# Activation of a thin GaN:Mg contact layer limited by surface recombination of hydrogen

## Problem

A model Mg-doped GaN contact layer of thickness $L=$ 50 nm is annealed at 950 K in a gas that returns no hydrogen. It holds $N_A$ acceptors per volume and, at the start, equally many hydrogen atoms. Bound hydrogen (concentration $c$) passivates one acceptor per atom. Free hydrogen (concentration $h$) obeys $h(N_A-c)=K_dc$. The surface removes $k_sh^2$ hydrogen atoms per area and time, and the back face is impermeable. Free hydrogen moves by diffusion with coefficient $D$, without field drift. $K_d$, $k_s$ and $D$ depend on temperature alone.

Find the passivated fraction $u=c/N_A$ in its limiting regimes, the leading corrections, the crossovers and the activation time.

Assumed parameters at the anneal temperature:

- $N_A=$ 2 × 10¹⁹ cm$^{-3}$ and $K_d=$ 2 × 10¹⁵ cm$^{-3}$
- $k_s=$ 2 × 10⁻¹⁹ cm$^4$/s and $D=$ 10⁻⁶ cm$^2$/s

All numbers below belong to this model film.

## Solution

### 1. Dimensional analysis

The rate equations contain no count of single atoms, so amount, length and time serve as three independent dimensions. The six quantities $t,L,N_A,K_d,k_s,D$ then form three groups:

$$\tau=\frac{t}{t_0},\quad t_0=\frac{LN_A}{k_sK_d^2};\qquad \kappa=\frac{K_d}{N_A};\qquad B=\frac{k_sK_dL}{D}.$$

Hence the film average of $u$ is a function of $\tau$, $\kappa$ and $B$. Here $t_0=$ 125 s, $\kappa=$ 1.00 × 10⁻⁴ and $B=$ 0.00200.

### 2. Uniform film with little free hydrogen

Take $B\to0$ (uniform film) and $\kappa\to0$ (hydrogen stored as bound hydrogen). With $h=K_du/(1-u)$, the balance $L\,dc/dt=-k_sh^2$ becomes

$$\frac{du}{d\tau}=-\frac{u^2}{(1-u)^2}.$$

Separation and integration from $u=1$ give

$$\tau=\int_u^1\frac{(1-x)^2}{x^2}\,dx=\frac1u-u+2\ln u\equiv f(u).$$

The activation time to a chosen passivated fraction is therefore $t=t_0f(u)$, proportional to $L$.

| Target $u$ | $f(u)$ | Time (s) |
|---|---|---|
| 1/2 | 0.114 | 14.2 |
| 1/10 | 5.29 | 662 |
| 1/100 | 90.8 | 1.13 × 10⁴ |

### 3. Small and large $\tau$

**Small $\tau$.** Let $a=1-u$ be the activated fraction. Expanding the integrand gives

$$\tau=\frac{a^3}{3}+\frac{a^4}{2}+\frac{3a^5}{5}+\dots$$

With $s=(3\tau)^{1/3}$, taking the cube root gives $s=a+a^2/2+7a^3/20+\dots$. Its inverse is

$$a=s-\frac{s^2}{2}+\frac{3s^3}{20}+\dots$$

At $t=$ 1 s the leading term gives $a=$ 0.288, the three terms give 0.250, and the root of $f(u)=\tau$ gives 0.250.

**Large $\tau$.** Put $y=1/u$. Then $y=\tau+2\ln y+1/y$. Inserting $y\approx\tau+2\ln\tau$ on the right gives

$$\frac1u=\tau+2\ln\tau+\frac{4\ln\tau+1}{\tau}+\dots,\qquad u=\frac1\tau\left(1-\frac{2\ln\tau}{\tau}+\dots\right).$$

After 600 s, $\tau=$ 4.80. The three-term expression for $1/u$ gives $u=$ 0.106, and the root of $f(u)=\tau$ is $u=$ 0.107.

**Crossover.** The ratio $h/K_d=u/(1-u)$ tends to $(3\tau)^{-1/3}$ at small $\tau$ and to $1/\tau$ at large $\tau$. These two asymptotes meet at $\tau=\sqrt3$, that is at 217 s. There they give $h/K_d=$ 0.577, while the full solution gives 0.236. A second marker is half activation, where $h=K_d$ and $\tau=f(1/2)=3/2-2\ln2$.

The full solution stays below both asymptotes and bends gradually from one to the other, with the widest gap around their crossing at $\tau=\sqrt3$. Plotted is $h/K_d$ against $\tau$ in the limit $B\to0$ and $\kappa\to0$, together with the small-$\tau$ and large-$\tau$ laws.

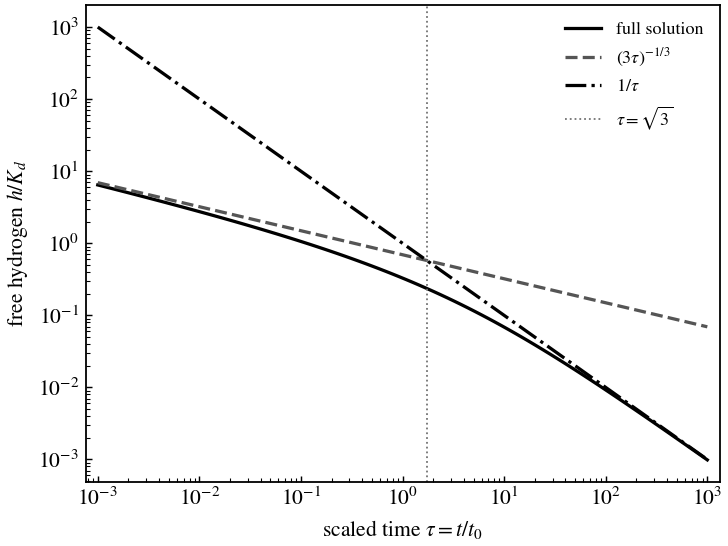

### 4. Scaling with each parameter

In dimensional form the leading laws are

$$N_A-c=\left(\frac{3k_sK_d^2N_A^2t}{L}\right)^{1/3}\quad(\tau\ll1),\qquad c=\frac{LN_A^2}{k_sK_d^2t}\quad(\tau\gg1).$$

Their leading correction factors are $1-s/2$ and $1-2\ln\tau/\tau$. The table lists the exponents. Its last column gives, in the limit $B\to0$ and $\kappa\to0$, the value of each parameter that leaves the film half activated, from $t=t_0f(1/2)$. For every row except $t$, the anneal lasts 600 s and the other parameters in $t_0$ keep their stated values.

| Parameter | Exponent in $N_A-c$, small $\tau$ | Exponent in $c$, large $\tau$ | Half-activation value |
|---|---|---|---|
| $t$ | 1/3 | −1 | 14.2 s |
| $L$ | −1/3 | 1 | 2110 nm |
| $N_A$ | 2/3 | 2 | 8.44 × 10²⁰ cm$^{-3}$ |
| $k_s$ | 1/3 | −1 | 4.74 × 10⁻²¹ cm$^4$/s |
| $K_d$ | 2/3 | −2 | 3.08 × 10¹⁴ cm$^{-3}$ |

Small $L$ or $N_A$ means large $\tau$. Small $t$, $k_s$ or $K_d$ means small $\tau$. The small-$\tau$ column also requires the lower time limit found next.

### 5. Free hydrogen: the parameter $\kappa$

The stored hydrogen is $c+h$, and

$$\frac{dh}{dc}=\frac{\kappa}{(1-u)^2}.$$

Neglecting the change of $h$ therefore requires $\kappa\ll(1-u)^2$. Near $u=1$ this is stricter than $h\ll c$, which requires $\kappa\ll1-u$. Keeping $h$ in the uniform film gives

$$\tau=\int_u^{u_0}\frac{(1-x)^2+\kappa}{x^2}\,dx=f(u)-f(u_0)+\kappa\left(\frac1u-\frac1{u_0}\right).$$

The initial condition $c+h=N_A$ fixes $u_0=1-a_0$ through $a_0^2=\kappa(1-a_0)$:

$$a_0=\frac{-\kappa+\sqrt{\kappa^2+4\kappa}}{2}.$$

Here $a_0=$ 0.00995.

**Small $\kappa$.** At fixed $u$,

$$\tau=f(u)+\kappa\,\frac{1-u}{u}-\frac43\kappa^{3/2}+O(\kappa^2).$$

For $a\ll1$ this reduces to $\tau=a^3/3+\kappa a-\tfrac43\kappa^{3/2}$. Writing $a=\sqrt\kappa(1+\delta)$ and $\theta=\tau/\kappa^{3/2}$ gives

$$\theta=2\delta+\delta^2+\frac{\delta^3}{3},\qquad \delta=\frac\theta2-\frac{\theta^2}{8}+\dots$$

The activated fraction thus starts at $\sqrt\kappa$ to leading order and first grows linearly in time. The terms $\kappa a$ and $a^3/3$ are equal at $a=\sqrt{3\kappa}$, which is reached at

$$t_\kappa=\left(2\sqrt3-\frac43\right)\kappa^{3/2}t_0=\left(2\sqrt3-\frac43\right)\frac{L}{k_s\sqrt{K_dN_A}}.$$

For the film $t_\kappa=$ 2.66 × 10⁻⁴ s. In a uniform film the cube-root law holds for $t_\kappa\ll t\ll t_0$.

**Large $\kappa$.** Most hydrogen is then free. Let $\eta=h/N_A$, so that $u=\eta/(\kappa+\eta)$. The integrated balance becomes

$$\frac{k_sN_At}{L}=\left(1+\frac1\kappa\right)\left(\frac1\eta-\frac1{\eta_0}\right)+O(\kappa^{-2}),\qquad \eta_0=1-\frac1\kappa+O(\kappa^{-2}).$$

The time scale changes from $t_0$ to $L/(k_sN_A)$. Initially free and bound hydrogen are equal when $a_0=1/2$, hence at $\kappa=1/2$.

### 6. Diffusion: the parameter $B$

Let $w=h/K_d=u/(1-u)$, let $x=z/L$ run from the back face to the surface, and take $\kappa\to0$. With $t_D=N_AL^2/(DK_d)=Bt_0$ the transport problem is

$$\frac{\partial u}{\partial(t/t_D)}=\frac{\partial^2w}{\partial x^2},\qquad \left.\frac{\partial w}{\partial x}\right|_{0}=0,\qquad -\left.\frac{\partial w}{\partial x}\right|_{1}=Bw_s^2.$$

**Small $B$.** To leading order $u$ falls at the same rate throughout the film, so

$$w=w_s+\frac{Bw_s^2}{2}(1-x^2),\qquad \bar w=w_s+\frac{Bw_s^2}{3}.$$

The relative excess at the back face is $Bw_s/2$. The surface loss is $w_s^2=\bar w^2(1-2B\bar w/3+\dots)$. To this order the average of $u$ equals $\bar w/(1+\bar w)$, and integration gives

$$\tau=f(u)+\frac{2B}{3}\int_u^1\frac{1-x}{x}\,dx=f(u)+\frac{2B}{3}(u-1-\ln u).$$

Next to $u=1$ the expansion needs $a\gg B$. The scalings $a\sim B$ and $w\sim1/B$ give the excluded initial stage a duration $\tau\sim B^3$, which is of higher order than the correction. With finite $\kappa\ll1$, the initial value is $w\approx1/\sqrt\kappa$, so $B\ll\sqrt\kappa$ keeps the film nearly uniform from the start. For the film, the estimate $Bw/2$ with the initial $w=u_0/a_0$ is 0.0995.

**Large $B$.** If the scaled outward flux is $q=-\partial w/\partial x|_1$, the surface condition gives $w_s=\sqrt{q/B}$. At fixed $q$, $w_s$ tends to zero with a leading correction of order $B^{-1/2}$. Time then scales with $t_D\propto L^2$ instead of $t_0\propto L$.

**Crossover.** Setting $Bw/2=1$ gives $u=2/(2+B)$. As hydrogen leaves, $w$ falls, so the last stage is surface-limited for any finite $B$. At half activation $w=1$, and the crossover thickness is $2D/(k_sK_d)=$ 50000 nm.

For $u=1/10$ the leading additions to $\tau$ are 9.00 × 10⁻⁴ from $\kappa$ and 0.00187 from $B$. Their sum is less than one thousandth of $f(1/10)$.

### 7. Temperature

Let $K_d\propto e^{-E_b/k_BT}$ and $k_s\propto e^{-E_s/k_BT}$, with assumed energies $E_b=$ 1.4 eV and $E_s=$ 0.4 eV. At fixed $L$ and $N_A$,

$$t_0\propto e^{E/k_BT},\qquad E=2E_b+E_s.$$

Here $E=$ 3.20 eV. At fixed time, the cube-root regime has $a\propto e^{-E/3k_BT}$, while the large-$\tau$ regime has $u\propto e^{E/k_BT}$. Their leading corrections follow by inserting $\tau(T)$ into section 3. On cooling, $t_\kappa\propto e^{(E_s+E_b/2)/k_BT}$ grows, so the cube-root regime ends when $t_\kappa$ reaches the anneal time.

With $T_0$ the stated anneal temperature and $t_0$ evaluated there, half activation after time $t$ occurs, in the limit $B\to0$ and $\kappa\to0$, at

$$\frac1{T_{1/2}}=\frac1{T_0}+\frac{k_B}{E}\ln\frac{t}{t_0f(1/2)}.$$

For 600 s this gives $T_{1/2}=$ 867 K.

### Final answer

For $B\ll1$ and $\kappa\ll1$, at times when $\kappa\ll(1-u)^2$ and $Bu/(1-u)\ll1$,

$$\boxed{t=\frac{LN_A}{k_sK_d^2}\left(\frac1u-u+2\ln u\right)}$$

The model film reaches $u=1/10$ after 662 s.